\section*{Valley splitting in 4H-SiC channels: what changes when the Si-face channel changes?}

\textbf{Student:} I have a planar electron channel on the Si-face of 4H-SiC, the face whose normal is the c-axis. Here is the question I want to settle. Starting from that channel, I make one change at a time:
\begin{enumerate}
\item double the surface field;
\item replace the face by $(11\bar20)$;
\item replace the face by $(1\bar100)$;
\item tilt the Si-face by 4 degrees toward $[11\bar20]$.
\end{enumerate}
What happens to the valley degeneracy of the lowest subband, and by how much do the valleys split?

\textbf{Lecturer:} First the premises. The conduction band has three equivalent ellipsoidal valleys, centred at the M points. Opposite M points differ by a reciprocal lattice vector, so six points on the zone boundary make three valleys. Each ellipsoid has mass $m_{MG}$ along its own $\Gamma$--M line, $m_{MK}$ along M--K, and $m_{ML}$ along the c-axis. All valleys see the same potential $V(z)$, where $z$ runs along the surface normal into the crystal, and nothing couples them. I count valleys without spin.

For numbers we use a model with assumed masses $m_{MG}=$ 0.6, $m_{MK}=$ 0.3 and $m_{ML}=$ 0.35, in units of the free-electron mass, and an assumed uniform surface field $F=$ 0.05 V/nm. The energies below belong to this model.

\subsection*{Reasoning first}

\textbf{Student:} Then I predict that doubling the field splits the valleys on the Si-face. A stronger field confines more strongly, and the ellipsoids point in three different directions.

\textbf{Lecturer:} They point in three directions within the surface plane. Along the normal, which is the c-axis, each of them has the same mass $m_{ML}$. The same mass in the same potential gives the same levels. The field raises all three together, and the splitting stays zero.

\textbf{Student:} And on a face that contains the c-axis?

\textbf{Lecturer:} There the normal lies in the basal plane, and its angles with the three $\Gamma$--M lines are not all equal. The valley with the heaviest mass along the normal has the least confinement energy, so it supplies the lowest subband. For $m_{MG}>m_{MK}$, that is the valley whose $\Gamma$--M line lies closest to the normal. We count how many valleys share that closest angle.

The $\Gamma$--M lines run along the reciprocal vectors $\mathbf b_1$, $\mathbf b_2$ and $\mathbf b_1-\mathbf b_2$, where $\mathbf b_1$ and $\mathbf b_2$ have equal length and enclose $\pi/3$. The normal of $(11\bar20)$ is along $\mathbf b_1+\mathbf b_2$. It bisects the first two lines and is perpendicular to the third, so the angles are $\pi/6,\ \pi/6,\ \pi/2$. The normal of $(1\bar100)$ is along $\mathbf b_1-\mathbf b_2$, so the angles are $0,\ \pi/3,\ \pi/3$. The lowest subband therefore has degeneracy 2 on $(11\bar20)$ and 1 on $(1\bar100)$.

\textbf{Student:} What about the tilted surface? Its normal is still almost the c-axis. I would say 3.

\textbf{Lecturer:} The tilt gives the normal a small component along $[11\bar20]$, and that component distinguishes the valleys just as the $(11\bar20)$ face does. So the degeneracy becomes 2. The c-axis is a principal axis of every ellipsoid, so the inverse mass has no term linear in the tilt, and the splitting starts with the square of the tilt angle. We expect a small splitting with the $(11\bar20)$ ordering.

\subsection*{Why the inverse mass along the normal decides}

\textbf{Student:} I object to one step. On $(11\bar20)$ two of the ellipsoids are oblique to the surface. In these valleys motion along $z$ is mixed with motion in the plane. How can one mass describe the confinement?

\textbf{Lecturer:} Let $w_{ij}$ be the inverse mass tensor of a valley, and let $y$ be the in-plane direction that mixes with $z$. The kinetic energy in these two directions is
\begin{equation}
T=-\frac{\hbar^2}{2}\left(w_{zz}\partial_z^2+2w_{zy}\partial_z\partial_y+w_{yy}\partial_y^2\right).
\end{equation}
Insert a wave function with a phase that depends on depth:
\begin{equation}
\psi=\zeta(z)\,\exp\!\left[i k_y y-i\frac{w_{zy}}{w_{zz}}k_y z\right].
\end{equation}
The terms linear in $\partial_z\zeta$ cancel, and what remains, apart from the common phase factor, is
\begin{equation}
T\psi\;\to\;-\frac{\hbar^2w_{zz}}{2}\,\zeta''+\frac{\hbar^2k_y^2}{2}\left(w_{yy}-\frac{w_{zy}^2}{w_{zz}}\right)\zeta .
\end{equation}
The bracket is positive because the inverse mass tensor is positive definite. So the subband minimum lies at $k_y=0$, measured from the valley centre, and its energy depends on the valley through $w_{zz}=1/m_z$.

For a face containing the c-axis, let $a$ be the angle from $\Gamma$--M to the normal. Projecting the tensor on the normal gives
\begin{equation}
\frac1{m_z}=\frac{\cos^2a}{m_{MG}}+\frac{\sin^2a}{m_{MK}}
=\frac1{m_{MK}}-D\cos^2a,\qquad D=\frac1{m_{MK}}-\frac1{m_{MG}} .
\end{equation}

\textbf{Student:} And a larger $1/m_z$ raises the level in any well?

\textbf{Lecturer:} In any well $V(z)$ that has a bound state and is the same for all valleys. By the Hellmann--Feynman theorem, the derivative of a level with respect to $1/m_z$ is its kinetic energy multiplied by $m_z$, and that is positive. This proves the ordering without a choice of well shape.

\textbf{Student:} Suppose the masses were the other way round, $m_{MG}<m_{MK}$.

\textbf{Lecturer:} Then $D<0$, and the valley farthest from the normal wins. The degeneracy becomes 1 on $(11\bar20)$ and 2 on $(1\bar100)$, and it stays 3 on the Si-face. The condition on the masses is part of the rule.

\subsection*{Now the sizes}

\textbf{Lecturer:} Take a hard wall at $z=0$ and $V=qFz$ for $z>0$, with $q$ the elementary charge. The bound solutions are Airy functions $\mathrm{Ai}$, and the wall requires a zero at $z=0$. The lowest level, measured from the band edge at the interface, is
\begin{equation}
E=s\left(\frac{\hbar^2q^2F^2}{2m_z}\right)^{1/3},\qquad \mathrm{Ai}(-s)=0,
\end{equation}
with $s=$ 2.338, the smallest positive solution.

\emph{Change 1, doubled field.} On the Si-face the level is $E_c=$ 152 meV. Since $E\propto F^{2/3}$, doubling $F$ multiplies it by $2^{2/3}$ and gives 241 meV. The rise is 89.0 meV for each valley, the splitting is zero, and the degeneracy remains 3.

\emph{Changes 2 and 3, new faces.} Inserting the angles gives
\begin{align}
(11\bar20):&\quad \frac1{m_z}=\frac{3}{4m_{MG}}+\frac{1}{4m_{MK}}\ \text{(twice)},\quad \frac1{m_{MK}}\ \text{(once)},\\
(1\bar100):&\quad \frac1{m_z}=\frac1{m_{MG}}\ \text{(once)},\quad \frac{1}{4m_{MG}}+\frac{3}{4m_{MK}}\ \text{(twice)}.
\end{align}
Let $\Delta$ be the distance between the lowest levels of the two groups of valleys. At the original field:

\begin{center}
\begin{tabular}{lcccc}
Face & Degeneracy & Lower (meV) & Upper (meV) & $\Delta$ (meV)\\
\hline
Si-face & 3 & 152 & -- & 0\\
$(11\bar20)$ & 2 & 136 & 160 & 23.1\\
$(1\bar100)$ & 1 & 127 & 153 & 26.0
\end{tabular}
\end{center}

The lowest level falls in both changes: by 15.1 meV on $(11\bar20)$ and by 24.9 meV on $(1\bar100)$. The sign follows because, with the assumed masses, the heavier $m_z$ on each face exceeds $m_{ML}$.

\textbf{Student:} Something bothers me. On both faces the two values of $1/m_z$ differ by the same amount, $3D/4$. Why are the splittings unequal?

\textbf{Lecturer:} Because the level varies as the cube root of $1/m_z$, and the slope of a cube root decreases. On $(1\bar100)$ the interval starts at $1/m_{MG}$. On $(11\bar20)$ it starts at $1/m_{MG}+D/4$. The interval has the same width but sits higher on the curve, where the slope is smaller. So the splitting is larger on $(1\bar100)$, by a factor 1.12 in the model.

\emph{Change 4, tilted surface.} Treat the surface as a flat plane tilted by $\theta$ from the Si-face, with $a$ now the angle from $\Gamma$--M to the basal component of the normal:
\begin{equation}
\frac1{m_z}=\frac{\cos^2\theta}{m_{ML}}+\sin^2\theta\left(\frac{\cos^2a}{m_{MG}}+\frac{\sin^2a}{m_{MK}}\right).
\end{equation}
Toward $[11\bar20]$ the angles are again $\pi/6,\ \pi/6,\ \pi/2$, so the inverse masses differ by $\tfrac34D\sin^2\theta$. From $E\propto(1/m_z)^{1/3}$, a small relative change of $1/m_z$ changes $E$ by one third of that relative change. Hence, to leading order in $\theta$,
\begin{equation}
\Delta\simeq\frac{E_c}{3}\,m_{ML}\,\frac{3D}{4}\sin^2\theta=\frac{E_c\,m_{ML}D}{4}\,\sin^2\theta .
\end{equation}
At 4 degrees this gives 0.108 meV, and the difference of the full cube roots gives 0.108 meV.

\textbf{Student:} So the degeneracy drops from 3 to 2 for that? Then the number 3 is useless on a tilted wafer.

\textbf{Lecturer:} Compare the splitting with the thermal energy. At 300 K, $k_BT=$ 25.9 meV, and the splitting is less than a hundredth of it. In Boltzmann statistics, a state at the upper subband edge has the occupation $\exp(-\Delta/k_BT)=$ 0.9958 relative to a state at the lower edge. The label changes from 3 to 2, while the edge occupations of the three valleys stay nearly equal.

\textbf{Student:} Then let me test that view on $(11\bar20)$. Does degeneracy 2 mean that the third valley is empty?

\textbf{Lecturer:} No. There the same factor is 0.409. The degeneracy counts the valleys that share the lowest subband edge. The splitting, compared with $k_BT$, tells you how strongly the states at the other edge are suppressed.

\textbf{Student:} Let me predict the last one myself. If I tilt toward $[1\bar100]$ instead, by the same angle, the angles are $0,\ \pi/3,\ \pi/3$. The degeneracy becomes 1, and the inverse masses again differ by $\tfrac34D\sin^2\theta$. So the leading splitting is unchanged.

\textbf{Lecturer:} Correct. The choice between these two tilt directions decides which valleys go down, and the leading splitting at a given angle is the same for both.

All four curves leave the common Si-face level with zero slope, so a small tilt barely separates the valleys. They show the lowest level of each valley group against the tilt angle $\theta$, for tilts toward $[11\bar20]$ and $[1\bar100]$, with the assumed masses and the field fixed at $F=$ 0.05 V/nm. At the right-hand edge the normal lies in the basal plane, and the curves reach the levels of the $(11\bar20)$ and $(1\bar100)$ faces.

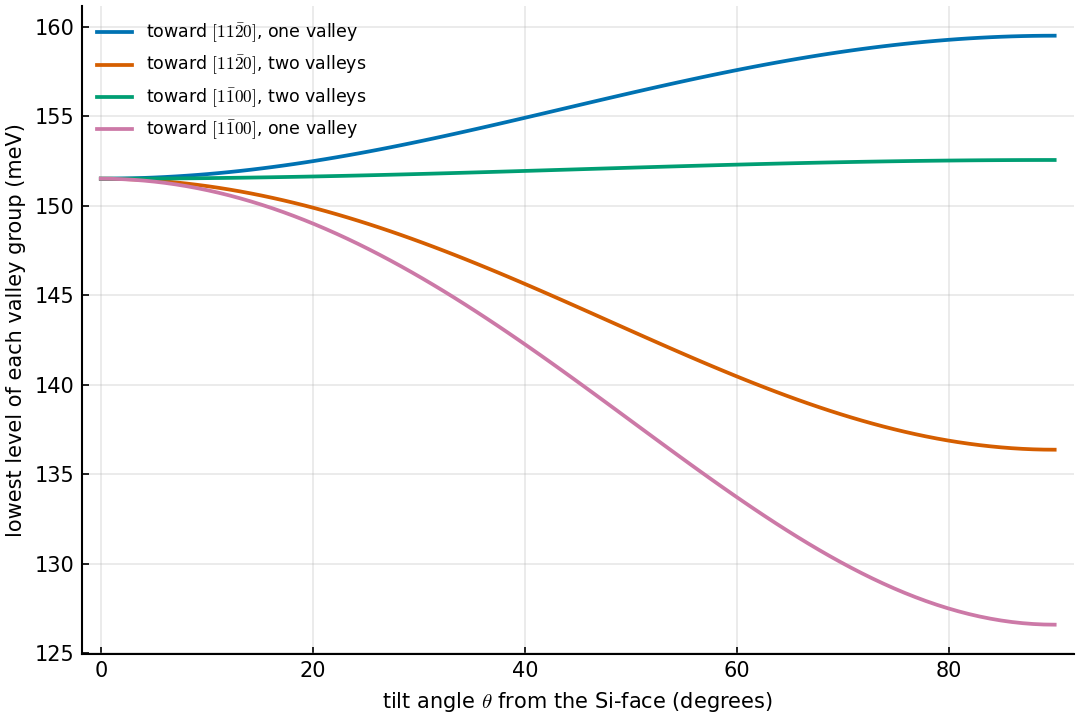

